\section*{Critical equation of state near four dimensions}

Consider a model semiconductor alloy in which two species share one sublattice. It has short-range forces, symmetry under exchange of the species, and a miscibility gap ending at a critical temperature $T_c$. Let $M$ be the deviation of the composition from one half, $h$ the deviation of the exchange chemical potential from its symmetric value, and $t\propto (T-T_c)/T_c$. This is the case $n=1$ of the $O(n)$ model in $d=4-\epsilon$ dimensions. With $M$, $h$ and $t$ scaled so that $f(0)=1$ and $f(-1)=0$, the result for $M>0$ is
\begin{equation}
\begin{aligned}
\frac{h}{M^{\delta}}&=f(x),\qquad x=\frac{t}{M^{1/\beta}},\\
f&=1+x+\frac{\epsilon}{6}\bigl[(x+3)\ln(x+3)-3(x+1)\ln 3+2x\ln 2\bigr]+O(\epsilon^2).
\end{aligned}\label{eos}
\end{equation}
At $h=0$ let $\chi=\partial M/\partial h=\Gamma_\pm|t|^{-\gamma}$, and let the singular heat capacity be $A_\pm|t|^{-\alpha}$, where $+$ means $t>0$ and $-$ means $t<0$. To relative order $\epsilon$,
\begin{equation}
\frac{\Gamma_+}{\Gamma_-}=2^{\gamma-1}\frac{\gamma}{\beta}\quad(n=1),\qquad
\frac{A_+}{A_-}=2^{\alpha}\,\frac n4(1+\epsilon)\quad(O(n),\ n\neq4).\label{ratios}
\end{equation}

\subsection*{Common conventions}
The reduced Hamiltonian is
\[
\mathcal N^{-1}\!\int\! d^dx\,\bigl[\tfrac12(\nabla\varphi)^2+\tfrac12\tau_0\varphi^2+\tfrac{g}{24}(\varphi^2)^2-h\varphi_1\bigr],\qquad
\mathcal N=8\pi^2(e^{\gamma_E}/4\pi)^{\epsilon/2},
\]
where $\gamma_E$ is Euler's constant. The free energy density $F$ is multiplied by $\mathcal N$, and each loop carries $\int_q=\mathcal N\int d^dq/(2\pi)^d$. The squared masses of the longitudinal mode and of the $n-1$ transverse modes are $r_1=\tau+gM^2/2$ and $r_2=\tau+gM^2/6$.

\section*{Derivation 1: renormalisation flow to a matching scale}

\subsection*{Equation of state}
Minimal subtraction removes the pole of $\frac12\int_q\ln(q^2+r)$ and leaves $\frac{r^2}{8}(\ln\frac r{\mu^2}-\frac32)$ at $\epsilon\to0$, where $\mu$ is the renormalisation scale. With $g=u\mu^\epsilon$ and $n=1$, differentiation of the potential gives
\begin{equation}
\frac hM=\tau+\frac{g M^2}{6}+\frac{u r_1}{4}\Bigl(\ln\frac{r_1}{\mu^2}-1\Bigr).\label{oneloop}
\end{equation}
The left side cannot depend on $\mu$. Comparing the terms in $\tau$ and $M^2$ gives
\[
\mu\frac{d\tau}{d\mu}=\kappa\tau,\quad \kappa=\frac u2,\qquad
\mu\frac{du}{d\mu}=-\epsilon u+\frac32u^2 .
\]
The field needs no rescaling at this order, because the pole of the one-loop self-energy is independent of momentum. At the fixed point $u=2\epsilon/3$, so $\kappa=\epsilon/3$ and $\tau=t\mu^{\kappa}$.

Choose $\mu^2=r_1$, which removes the logarithm, and set $y=gM^2/(2\mu^2)$. Then
\begin{equation}
M^2=\frac{2y}{u}\mu^{2-\epsilon},\qquad t=(1-y)\mu^{2-\kappa},\qquad
\frac hM=\frac23\mu^2(y_c-y),\qquad y_c=\frac32-\frac\epsilon4.\label{param}
\end{equation}
The powers of $\mu$ give $\beta=\frac12-\frac\epsilon6$, $\delta=3+\epsilon$ and $\gamma=1+\frac\epsilon6$. The point $t=0$ is $y=1$, and coexistence is $y=y_c$. Normalising there,
\[
x=\frac{1-y}{y_c-1}\Bigl(\frac{y_c}{y}\Bigr)^{1+\epsilon/3},\qquad
f=y^{-1-\epsilon/2}\,\frac{y_c-y}{y_c-1}.
\]
At zeroth order $y=3/(x+3)$ and $f=1+x$. At first order, with $\ell=\ln\frac{x+3}{3}$,
\[
f-1-x=\epsilon\Bigl[\frac{1+x}2(1+\ell)-\frac{x+3}{6}-\frac x3\Bigl(1+\ln\frac32+\ell\Bigr)\Bigr].
\]
The terms without logarithms cancel, and the rest is \eqref{eos}.

\subsection*{Susceptibility ratio}
For $t>0$ and $y\to0$, \eqref{param} gives $\Gamma_+^{-1}=1-\epsilon/6$. For $t<0$, differentiate at fixed $t$ and set $y=y_c$:
\[
\Gamma_-^{-1}=\frac{\frac23(y_c-1)^{-\gamma}}{\beta/(y_c-1)-1/(2y_c)}
=2^{\gamma}\Bigl(1+\frac\epsilon2\Bigr)\Bigl(1-\frac\epsilon6\Bigr).
\]
Since $\gamma/\beta=2(1+\epsilon/2)$ to this order, the quotient is the first ratio in \eqref{ratios}.

\subsection*{Heat-capacity ratio}
This ratio needs the standard two-loop functions of the $O(n)$ model in minimal subtraction:
\[
\mu\frac{du}{d\mu}=-\epsilon u+\frac{n+8}{6}u^2-\frac{3n+14}{12}u^3,\qquad
\kappa=\frac{n+2}{6}u-\frac{5(n+2)}{72}u^2 .
\]
At the fixed point, $a=\epsilon-2\kappa$ therefore obeys
\begin{equation}
\frac au=\frac{4-n}{6}-\frac{n+8}{9}u=\frac{4-n-4\epsilon}{6}.\label{a}
\end{equation}
The subtracted vacuum term gives $\mu\,dF/d\mu=-\frac n4\mu^{-\epsilon}\tau^2$. There is no correction of order $u$, because the two-loop vacuum diagram is a squared one-loop integral and its subtracted pole is purely double. Hence
\[
F=\frac{n}{4a}\mu^{-\epsilon}\tau^2-K_\pm|t|^{2-\alpha},\qquad \alpha=\frac{a}{2-\kappa}.
\]
Evaluate $F$ at $\mu^2=|\tau|=1$. Above $T_c$, $F=-3n/16$. Below $T_c$, the minimum has $r_1=2$ and $r_2=0$, so $F=-\frac3{2u}+\frac12(\ln2-\frac32)$. With \eqref{a},
\[
aK_+=\frac n4\Bigl(1+\frac{3a}4\Bigr),\qquad
aK_-=1-\epsilon+\frac{3a}{4}-\frac a2\ln2 .
\]
Since $A_+/A_-=K_+/K_-$ and $a/2=\alpha$ at leading order, the second ratio in \eqref{ratios} follows.

\section*{Derivation 2: direct perturbation theory and scaling}

\subsection*{Equation of state}
Now cut the momenta off at $q=1$ and use no flow equation. In four dimensions
\[
\int_q\frac1{q^2+r}=\int_0^1\frac{q^3\,dq}{q^2+r}=\frac12\Bigl[1-r\ln\Bigl(1+\frac1r\Bigr)\Bigr].
\]
Its constant part shifts the critical point. For $r\ll1$, and with $t$ measured from the shifted point,
\[
\frac hM=t+\frac{gM^2}{6}+\frac g4\Bigl[r_1\ln r_1+\frac{n-1}{3}r_2\ln r_2\Bigr].
\]
The logarithms at $t=0$ and at $M\to0$ give
\[
\delta=3+\frac{n+8}{6}g,\qquad \gamma=1+\frac{n+2}{12}g .
\]
Hyperscaling, $\delta=(d+2-\eta)/(d-2+\eta)$ with $\eta=O(\epsilon^2)$, gives $\delta=3+\epsilon$ and fixes $g=6\epsilon/(n+8)$.

For $n=1$ put $m^2=gM^2/6$ and $t=x'(m^2)^{1/(2\beta)}$. Then
\[
\frac{h}{M(m^2)^{(\delta-1)/2}}=1+x'+\frac\epsilon6(x'+3)\ln(x'+3)\equiv\Phi(x'),
\]
where the terms in $\ln m^2$ cancel if $1/(2\beta)=1+\epsilon/3$. Here $\Phi(0)=1+\frac\epsilon2\ln3$, and the zero is at $x'=-(1+\frac\epsilon3\ln2)$. Therefore
\[
f(x)=\frac{\Phi\bigl(x(1+\frac\epsilon3\ln2)\bigr)}{\Phi(0)},
\]
whose expansion is \eqref{eos}.

\subsection*{Susceptibility ratio}
For $t>0$, $h$ is linear in $M$ as $M\to0$, so $f\to x^{\gamma}/\Gamma_+$. For $t<0$, $f(-1)=0$ gives $\Gamma_-^{-1}=f'(-1)/\beta$. Thus
\[
\Gamma_+^{-1}=1+\frac\epsilon6(2\ln2-3\ln3),\qquad
f'(-1)=1+\frac\epsilon6(1+3\ln2-3\ln3),
\]
\[
\frac{\Gamma_+}{\Gamma_-}=2\Bigl(1+\frac\epsilon2+\frac\epsilon6\ln2\Bigr),
\]
which is the first ratio in \eqref{ratios} expanded to order $\epsilon$.

\subsection*{Heat-capacity ratio}
Scaling requires $F=c\,\tau^2-K_\pm|\tau|^{2-\alpha}$ with one regular constant $c$. The coefficient of $\tau^2\ln|\tau|$ is then $\alpha K_\pm$. It is computed here to two loops by dimensional regularisation, in which integrals without any scale vanish. Put $g=u$ at leading order and $\tau_0=\tau(1+P/\epsilon)$, and expand first in $u$, then in $\epsilon$. The integrals are
\[
I(r)=\int_q\frac1{q^2+r}=-\frac{r^{1-\epsilon/2}}{\epsilon}\Bigl(1+\frac\epsilon2+\dots\Bigr),\qquad
\frac12\int_q\ln(q^2+r)=\frac{r\,I(r)}{4-\epsilon},
\]
\[
S(r,0,0)=\int_p\!\int_q\frac{1}{(p^2+r)\,q^2(p+q)^2}=-\frac{r^{1-\epsilon}}{2\epsilon^2}\Bigl(1+\frac{3\epsilon}2+\dots\Bigr).
\]
The differences $S(r,r,0)-2S(r,0,0)$ and $S(r,r,r)-3S(r,r,0)+3S(r,0,0)$ converge in four dimensions, so $S(r,r,r)$ has the poles of $3S(r,0,0)$.

Above $T_c$ the two-loop term is $\frac{u}{24}n(n+2)I^2$. Its $1/\epsilon$ logarithm cancels against one loop if $P=(n+2)u/6$, and
\[
\alpha K_+=\frac n8\Bigl[1+\frac{3\epsilon}4-P\Bigr].
\]
Below $T_c$, $r_1=r=2|\tau|$ and $r_2=0$. The order-$u$ terms are $\frac u8I^2$ from the quartic vertex, $-\frac{3u}8I^2$ from the shift of the minimum, and the cubic-vertex term
\[
-\frac{ur}{4}\Bigl[S(r,r,r)+\frac{n-1}3S(r,0,0)\Bigr].
\]
The same $P$ cancels the pole. Scaling with the above $\gamma$ and $\delta$ gives $\alpha=\frac\epsilon2-P$, so
\[
\alpha K_-=\frac12\Bigl[1+\frac{3\epsilon}4+P-\frac{n+4}{2}u-\alpha\ln2\Bigr].
\]
In the quotient the terms in $u$ combine to $\frac{n+4}2u-2P=\frac{n+8}{6}u=\epsilon$. This gives $\frac n4(1+\epsilon+\alpha\ln2)$, the second ratio in \eqref{ratios}.

\section*{Use for the model alloy}
Set $\epsilon=1$ in the truncated results and take an assumed $T_c$ of 900 K. Let the dimensionless susceptibility at 909 K be 40. At 891 K on the coexistence curve, the product form of the ratio, 3.93, predicts 10.2. The expanded form, 3.23, predicts 12.4. The two forms agree to order $\epsilon$, so their difference comes from terms of order $\epsilon^2$ and higher. The heat-capacity ratio in \eqref{ratios} becomes 0.561.

The product and expanded forms of $\Gamma_+/\Gamma_-$ start together at 2 with the same slope, then separate as $\epsilon$ grows, with the product form lying higher. Both are plotted against $\epsilon$ for $n=1$, with the exponents in the product form taken to first order; the right edge, $\epsilon=1$, is the case used for the alloy.

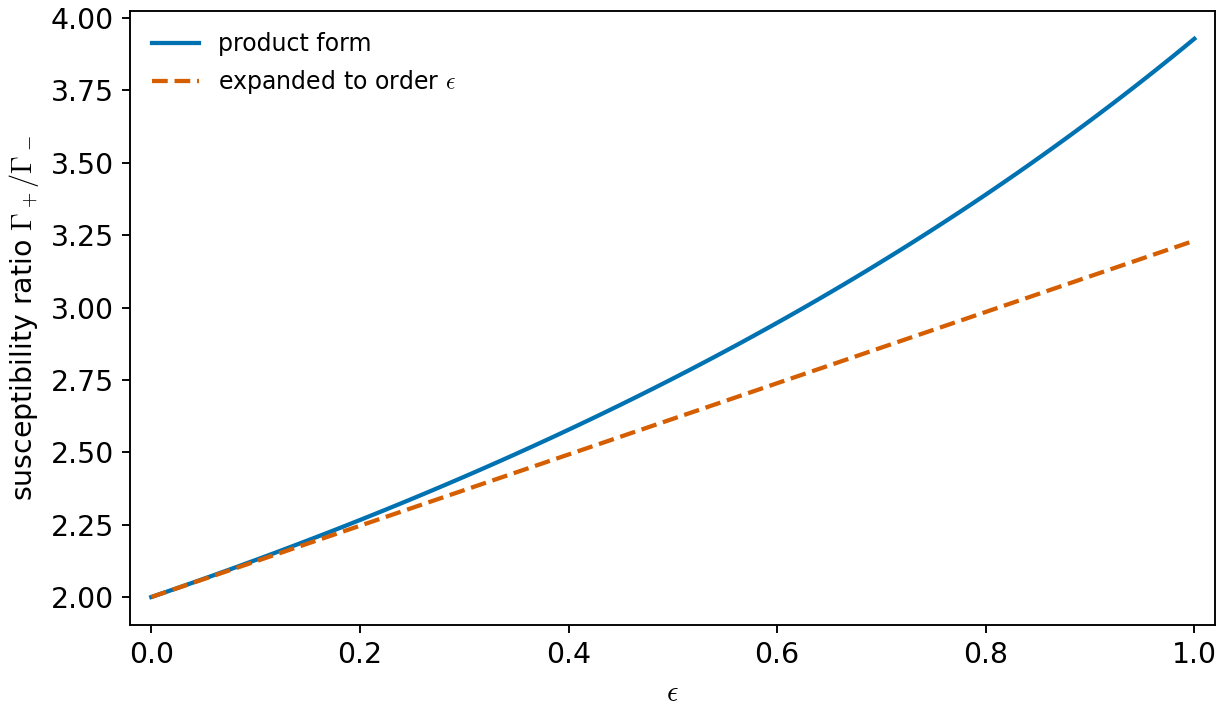

\section*{What each route assumes}
Both routes assume short-range forces, $O(n)$ symmetry, small $\epsilon$ and asymptotically small $|t|$ and $h$.

\begin{itemize}
\item \textbf{Derivation 1} assumes renormalisability and a coupling at the fixed point. Scaling then follows from independence of $\mu$. The heat-capacity ratio also takes the two-loop flow functions as known.
\item \textbf{Derivation 2} assumes scaling and hyperscaling, and that the coupling is the value for which pure powers hold. It takes no flow function as known; the heat-capacity ratio requires the two-loop vacuum integrals instead.
\end{itemize}